\section*{Appendix: Adduct kinetics inferred from initial reaction probabilities}

\subsection*{Model and data}

Let tetrakis(dimethylamido)hafnium, $\mathrm{HfL_4}$ with $\mathrm{L=N(CH_3)_2}$, react with hydroxylated silica through a Lewis adduct, in which a hydroxyl oxygen donates an electron pair to hafnium:
\begin{equation}
\mathrm{SiOH+HfL_4}\;\rightleftharpoons\;\mathrm{Si(H)O{\cdot}HfL_4}\;\longrightarrow\;\mathrm{SiOHfL_3+HL}.
\end{equation}
We take the limit of zero precursor coverage. An incident molecule is trapped with a temperature-independent probability $s_0$. The adduct, equilibrated at the surface temperature $T$, either desorbs (d) or transfers the proton (r), with first-order rate constants $k_j=A_j\exp(-E_j/k_BT)$, $j=d,r$. Prefactors and barriers are constant, and both barriers are measured from the adduct. Proton transfer is irreversible, and there is no further channel.

The table lists initial reaction probabilities $S$ per incident molecule. They are made up for this exercise, so the inferred parameters describe the model and not the real surface. Each value has an independent relative error of standard deviation $\sigma=0.02$.

\begin{center}
\begin{tabular}{lcccc}
\hline
$i$ & 1 & 2 & 3 & 4\\
\hline
$T_i$ (K) & 300 & 360 & 450 & 500\\
$S_i$ & 0.552 & 0.365 & 0.113 & 0.0571\\
\hline
\end{tabular}
\end{center}

The problem is to infer the parameters and their errors from the first three points, and to test the model with the fourth.

\subsection*{Reaction probability}

An adduct survives to time $t$ with probability $e^{-(k_d+k_r)t}$ and then reacts within $dt$ with probability $k_r\,dt$. With $\rho=A_d/A_r$ and $\Delta=E_d-E_r$,
\begin{equation}
S=s_0\int_0^\infty k_r\,e^{-(k_d+k_r)t}\,dt
=\frac{s_0}{1+\rho\,e^{-\Delta/k_BT}}.
\label{eq:S}
\end{equation}
Differentiation gives
\begin{equation}
\frac{d\ln S}{dT}=-\frac{\Delta}{k_BT^2}\left(1-\frac{S}{s_0}\right).
\label{eq:slope}
\end{equation}
Since $S<s_0$, the probability falls on heating if and only if $E_r<E_d$. Scaling both prefactors by one factor, or raising both barriers by one amount, leaves $S$ unchanged. The data can therefore determine $s_0$, $\rho$ and $\Delta$, but not the separate barriers or prefactors.

\subsection*{Inversion}

The first three values of $\beta_i=1/k_BT_i$ are equally spaced, with $w=\beta_1-\beta_2=\beta_2-\beta_3=6.45$~eV$^{-1}$. For these points Eq.~\eqref{eq:S} becomes
\begin{equation}
y_i\equiv\frac{1}{S_i}=a+c\,q^{\,i-2},\qquad
a=\frac{1}{s_0},\quad c=a\rho\,e^{-\beta_2\Delta},\quad q=e^{w\Delta}.
\end{equation}
The differences $D_1=y_2-y_1=c(1-1/q)$ and $D_2=y_3-y_2=c(q-1)$ are free of $a$, so that
\begin{equation}
q=\frac{D_2}{D_1},\qquad c=\frac{D_1D_2}{D_2-D_1},\qquad a=y_2-c,
\label{eq:inv}
\end{equation}
and
\begin{equation}
s_0=\frac1a,\qquad \Delta=\frac{\ln q}{w},\qquad \ln\rho=\ln\frac ca+\beta_2\Delta.
\label{eq:par}
\end{equation}
A unique solution with $\Delta>0$, $\rho>0$ and $0<s_0\le1$ thus exists if $D_2>D_1>0$ and $a\ge1$. The data meet these conditions: $D_1=0.928$, $D_2=6.11$, $q=6.58$, $c=1.09$ and $a=1.65$.

\subsection*{Propagation of errors}

We work to first order in the relative errors $\epsilon_i=\delta S_i/S_i$, for which $\delta y_i=-y_i\epsilon_i$. Differentiating Eq.~\eqref{eq:inv} gives
\begin{align}
\delta\ln q&=\frac{\delta y_3-\delta y_2}{D_2}-\frac{\delta y_2-\delta y_1}{D_1},\\
\delta a&=\frac{q^2\,\delta y_1-2q\,\delta y_2+\delta y_3}{(q-1)^2},\qquad
\delta c=\delta y_2-\delta a,
\end{align}
and Eq.~\eqref{eq:par} then yields
\begin{equation}
\delta\ln s_0=-\frac{\delta a}{a},\qquad
\delta\Delta=\frac{\delta\ln q}{w},\qquad
\delta\ln\rho=\frac{\delta c}{c}-\frac{\delta a}{a}+\beta_2\,\delta\Delta.
\end{equation}
Each parameter $p$ therefore changes by $\delta p=\sum_i g_{pi}\epsilon_i$, with the following coefficients.

\begin{center}
\begin{tabular}{lccc}
\hline
$p$ & $g_{p1}$ & $g_{p2}$ & $g_{p3}$\\
\hline
$\ln s_0$ & $1.531$ & $-0.703$ & $0.173$\\
$\Delta$ (eV) & $-0.303$ & $0.527$ & $-0.225$\\
$\ln\rho$ & $-5.93$ & $12.74$ & $-6.81$\\
\hline
\end{tabular}
\end{center}

Independent errors give the covariances $\operatorname{cov}(p,p')=\sigma^2\sum_i g_{pi}g_{p'i}$. With one standard deviation as the uncertainty, the solution is
\begin{equation}
\begin{aligned}
s_0&=0.608\pm 0.021,\\
E_d-E_r&=(0.292\pm 0.013)\ \mathrm{eV},\\
\ln(A_d/A_r)&=9.01\pm 0.31.
\end{aligned}
\end{equation}
The errors of $\Delta$ and $\ln\rho$ have the correlation coefficient 0.992. They partly cancel in the temperature $T^*=\Delta/(k_B\ln\rho)$ at which $k_d=k_r$ and $S=s_0/2$, because
\begin{equation}
\frac{\delta T^*}{T^*}=\frac{\delta\Delta}{\Delta}-\frac{\delta\ln\rho}{\ln\rho}.
\end{equation}
The result, $T^*=(376\pm 4)$~K, has a smaller relative error than either $\Delta$ or $\ln\rho$.

Systematic errors follow from the same coefficients. A common calibration factor in all $S_i$ rescales $a$ and $c$ alike and leaves $q$ unchanged, so it passes fully into $s_0$ and affects neither $\Delta$ nor $\rho$. If every true temperature exceeds the stated one by $\delta T$, then $\epsilon_i=(d\ln S/dT)_i\,\delta T$, with the slope of Eq.~\eqref{eq:slope}. An offset of 2~K shifts the inferred $\Delta$ by $-2.8$~meV.

\subsection*{Test with the fourth point}

With $m=(\beta_2-\beta_4)/w=1.4$, the predicted reciprocal probability and its error are
\begin{equation}
\hat y_4=a+c\,q^m,\qquad
\delta\hat y_4=\delta a+q^m\,\delta c+m\,c\,q^m\,\delta\ln q.
\end{equation}
This gives $\hat S_4=1/\hat y_4=0.0590$, with a relative standard deviation $\hat\sigma=0.041$. The fourth datum did not enter the inversion, so its error is independent of that of the prediction, and the normalized residual is
\begin{equation}
z=\frac{\ln(S_4/\hat S_4)}{\sqrt{\sigma^2+\hat\sigma^2}}=-0.71.
\end{equation}
Since $|z|<1$, the fourth point agrees within one standard deviation with a constant trapping probability and a proton-transfer barrier that lies 0.29~eV below the desorption barrier.

The reaction probability falls from a low-temperature plateau at $s_0$ to half that value at $T^*=376$~K, above which desorption outruns proton transfer. The curve is Eq.~\eqref{eq:S} as a function of $T$, with the inferred values $s_0=0.608$, $\Delta=0.292$~eV and $\ln\rho=9.01$ held fixed. It passes through the first three points by construction, so only its closeness to the fourth, at 500~K, tests the model.

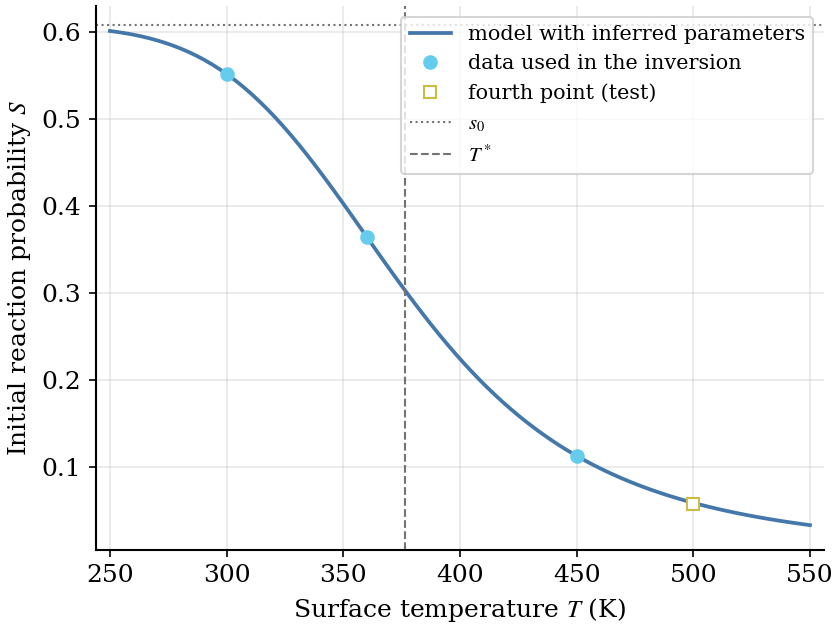

